# Depth-averaged acid conversion in an absorbing film

**Student:** An epoxy resist with a sulfonium salt lies on an absorbing layer and is exposed at 365 nm. The top receives more light than the bottom. How can one number describe the acid formed?

**Lecturer:** By averaging over depth. Let $z$ run from $0$ at the top of the film to $d$ at its bottom. Let $N(z,t)$ be the number of intact salt molecules per volume, with the uniform starting value $N_0$. After exposure, the local conversion $X(z)$ is the fraction of salt decomposed, and the quantity we want is

$$\bar X=\frac1d\int_0^d X(z)\,dz .$$

I take each decomposed salt molecule to release one acid molecule. Then $N_0 d\,\bar X$ is the number of acid molecules formed per area.

**Student:** Acid can diffuse. Doesn't that spoil the average?

**Lecturer:** $X$ counts decomposed salt, and I take the salt itself to stay in place. Moving acid from one depth to another leaves the number of acid molecules formed unchanged.

## The light in the film

**Student:** Then start with the light. Does the absorbing layer guarantee that nothing comes back up?

**Lecturer:** That takes two premises: the interface between film and layer reflects nothing, and the layer absorbs everything that enters it. The light in the film is then a single wave travelling downward, which I take at normal incidence. Let $I(z,t)$ be its irradiance, the power per area. With linear absorption and a constant coefficient $a>0$, a slice of thickness $dz$ removes $aI\,dz$, so

$$\frac{\partial I}{\partial z}=-aI\quad\Longrightarrow\quad I(z,t)=I(0,t)\,e^{-az}.$$

Here $I(0,t)$ is taken just inside the top surface, so reflection at that surface is already accounted for.

**Student:** But the exposure consumes the salt. Why should $a$ stay constant?

**Lecturer:** It does under a definite premise. Let the salt have absorption cross section $\sigma$, defined with natural logarithms, so that it contributes $\sigma N$ to the absorption coefficient. Let the resin contribute a constant $a_r$. Suppose the products of one decomposed salt molecule together absorb with the same $\sigma$, but release no further acid. Then

$$a=a_r+\sigma N+\sigma(N_0-N)=a_r+\sigma N_0 .$$

The salt density $N$ cancels, so $a$ depends on neither depth nor time.

**Student:** And if the lamp flickers?

**Lecturer:** Integrate over the exposure time $t_e$. The factor $e^{-az}$ does not depend on time, so the local dose, the energy per area passing depth $z$, is

$$E(z)=\int_0^{t_e}I(z,t)\,dt=E_0e^{-az},\qquad E_0=\int_0^{t_e}I(0,t)\,dt .$$

## From dose to conversion

**Student:** A dose is an energy. How do you get from there to decomposed molecules?

**Lecturer:** Count photons. With vacuum wavelength $\lambda$, each photon carries $hc/\lambda$. The photon flux is $I\lambda/(hc)$, and the salt absorbs $\sigma N I\lambda/(hc)$ photons per volume and time. Let a constant fraction $\Phi$ of these absorption events decompose a molecule, and let light absorbed by the resin or by the products decompose none. Then

$$\frac{\partial N}{\partial t}=-C\,I\,N,\qquad C=\frac{\Phi\sigma\lambda}{hc}.$$

The constant $C$ has the unit of area per energy. Dividing by $N$ and integrating over the exposure gives

$$\ln\frac{N(z,t_e)}{N_0}=-C\int_0^{t_e}I(z,t)\,dt=-C\,E(z).$$

The irradiance enters through its time integral, so the flicker has no effect at fixed dose. The conversion is therefore

$$X(z)=1-\frac{N(z,t_e)}{N_0}=1-\exp\!\left(-C E_0e^{-az}\right).$$

## The average over depth

**Student:** An exponential inside an exponential. Can that be integrated?

**Lecturer:** Yes, with the exponential integral, defined for $x>0$ by

$$E_1(x)=\int_x^\infty\frac{e^{-u}}{u}\,du .$$

The subscripted function $E_1$ is unrelated to the dose $E_0$. Substitute the dimensionless local dose

$$u=CE_0e^{-az},\qquad du=-au\,dz,\qquad dz=-\frac{du}{au}.$$

At $z=0$ we have $u=CE_0$, and at $z=d$ we have $u=CE_0e^{-ad}$. Hence

$$\int_0^d\exp\!\left(-CE_0e^{-az}\right)dz=-\frac1a\int_{CE_0}^{CE_0e^{-ad}}\frac{e^{-u}}{u}\,du=\frac1a\int_{CE_0e^{-ad}}^{CE_0}\frac{e^{-u}}{u}\,du .$$

The minus sign has been used to exchange the limits.

**Student:** Your definition of $E_1$ runs to infinity. This integral stops at $CE_0$.

**Lecturer:** So take the integral from the lower limit to infinity and subtract the part beyond $CE_0$:

$$\int_{CE_0e^{-ad}}^{CE_0}\frac{e^{-u}}{u}\,du=E_1\!\left(CE_0e^{-ad}\right)-E_1(CE_0).$$

Both arguments are positive for $E_0>0$ and finite $d$, so both terms are finite. Inserting this into the average gives

$$\boxed{\;\bar X=1-\frac{E_1\!\left(CE_0e^{-ad}\right)-E_1(CE_0)}{ad}\;}$$

## Three objections

**Student:** For a transparent film you divide by zero.

**Lecturer:** Take the limit. Write $q=CE_0$ and $s=ad$. Since $E_1'(x)=-e^{-x}/x$, the chain rule gives

$$\frac{d}{ds}E_1(qe^{-s})=-\frac{e^{-qe^{-s}}}{qe^{-s}}\left(-qe^{-s}\right)=e^{-qe^{-s}} .$$

The fraction in the result is the difference quotient of $E_1(qe^{-s})$ between $0$ and $s$. As $s\to0$ it tends to the derivative at $s=0$, which is $e^{-q}$. Thus $\bar X\to1-e^{-CE_0}$, the conversion of a film that receives the dose $E_0$ at every depth.

**Student:** Then why not put the mean dose into that simple formula and skip $E_1$?

**Lecturer:** Because it overestimates the conversion. The mean of $u$ over depth is

$$\bar u=\frac1d\int_0^d CE_0e^{-az}\,dz=CE_0\,\frac{1-e^{-ad}}{ad}.$$

The function $f(u)=1-e^{-u}$ has $f''(u)=-e^{-u}<0$, so its graph lies below its tangent at $\bar u$, except at the point of contact:

$$f(u)\le f(\bar u)+f'(\bar u)(u-\bar u).$$

Average both sides over depth. The last term vanishes because the mean of $u-\bar u$ is zero. Since $u$ varies with depth when $a>0$, the inequality becomes strict:

$$\bar X<1-e^{-\bar u}.$$

**Student:** Surely the two agree at small dose.

**Lecturer:** They do, and we can bound the difference. For $u\ge0$ we have $u-u^2/2\le1-e^{-u}\le u$. Within the film $u\le CE_0$, so $u^2\le CE_0\,u$. Averaging over depth gives

$$\left(1-\frac{CE_0}{2}\right)\bar u\le\bar X\le\bar u .$$

As $CE_0\to0$, the ratio $\bar X/\bar u$ tends to $1$. The ratio $(1-e^{-\bar u})/\bar u$ also tends to $1$, so both formulas share the same leading term.

## A numerical illustration

**Student:** Put numbers in for the epoxy resist.

**Lecturer:** Take a model resist with $d=$ 20 µm, exposed at $\lambda=$ 365 nm with a dose $E_0=$ 200 mJ/cm² just inside the top surface. The assumed material parameters are:

- salt density $N_0=$ 2 × 10¹⁹ cm⁻³
- salt cross section $\sigma=$ 10⁻¹⁷ cm²
- decomposed fraction per absorption event $\Phi=$ 0.5
- resin absorption coefficient $a_r=$ 300 cm⁻¹

The absorption coefficient is $a=a_r+\sigma N_0=$ 500 cm⁻¹, which gives $ad=$ 1. The rate constant is $C=\Phi\sigma\lambda/(hc)=$ 9.19 cm²/J. The dimensionless dose is therefore $CE_0=$ 1.84 at the top and $CE_0e^{-ad}=$ 0.676 at the bottom.

The two exponential integrals are $E_1(CE_0e^{-ad})=$ 0.3913 and $E_1(CE_0)=$ 0.06137. The boxed result gives

$\bar X=$ **0.670**.

**Student:** Is that consistent with the two surfaces?

**Lecturer:** The local conversion is 0.841 at the top and 0.491 at the bottom, and the mean lies between them. Using the mean dose in the simple exponential formula would give 0.687, which is larger than $\bar X$, as the tangent argument requires. The number of acid molecules formed per area is $N_0d\bar X=$ 2.68 × 10¹⁶ cm⁻². These values belong to the model resist, since they rest on its assumed parameters.

The depth-averaged conversion is plotted against the dose $E_0$ for film thicknesses of 20 µm and 60 µm, both from the boxed result and from the mean-dose formula $1-e^{-\bar u}$, with the wavelength and the material parameters kept as above. For each thickness the two curves merge at small dose, and at larger dose the mean-dose formula runs above $\bar X$. The overestimate is greater in the thicker film, where the light is less uniform.

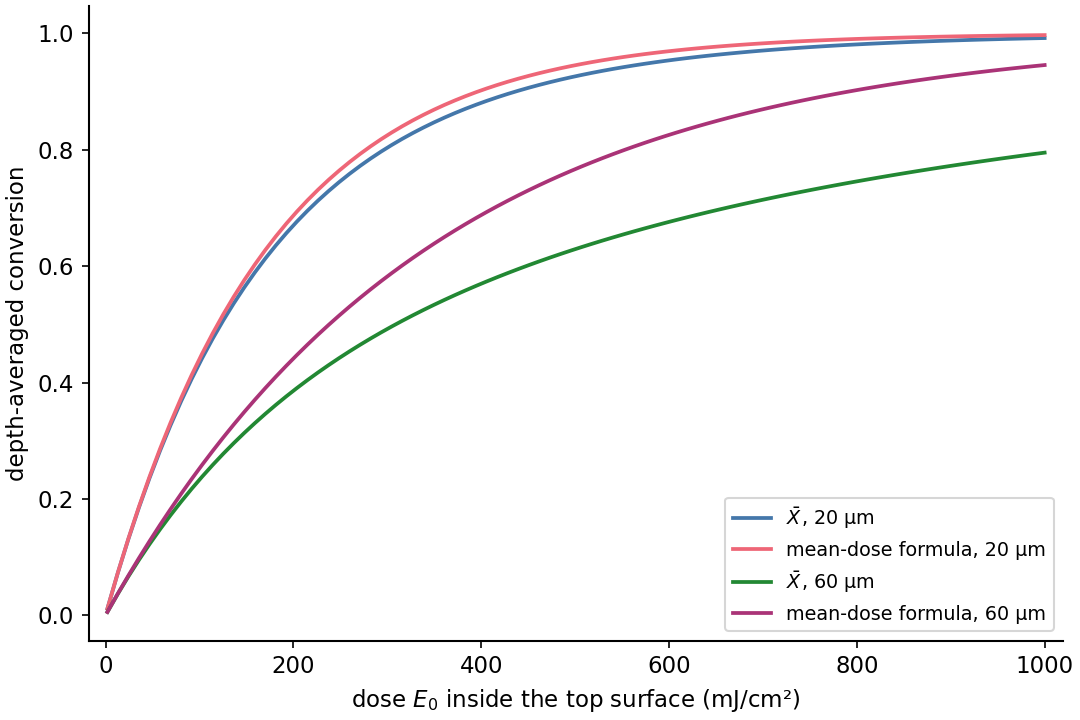

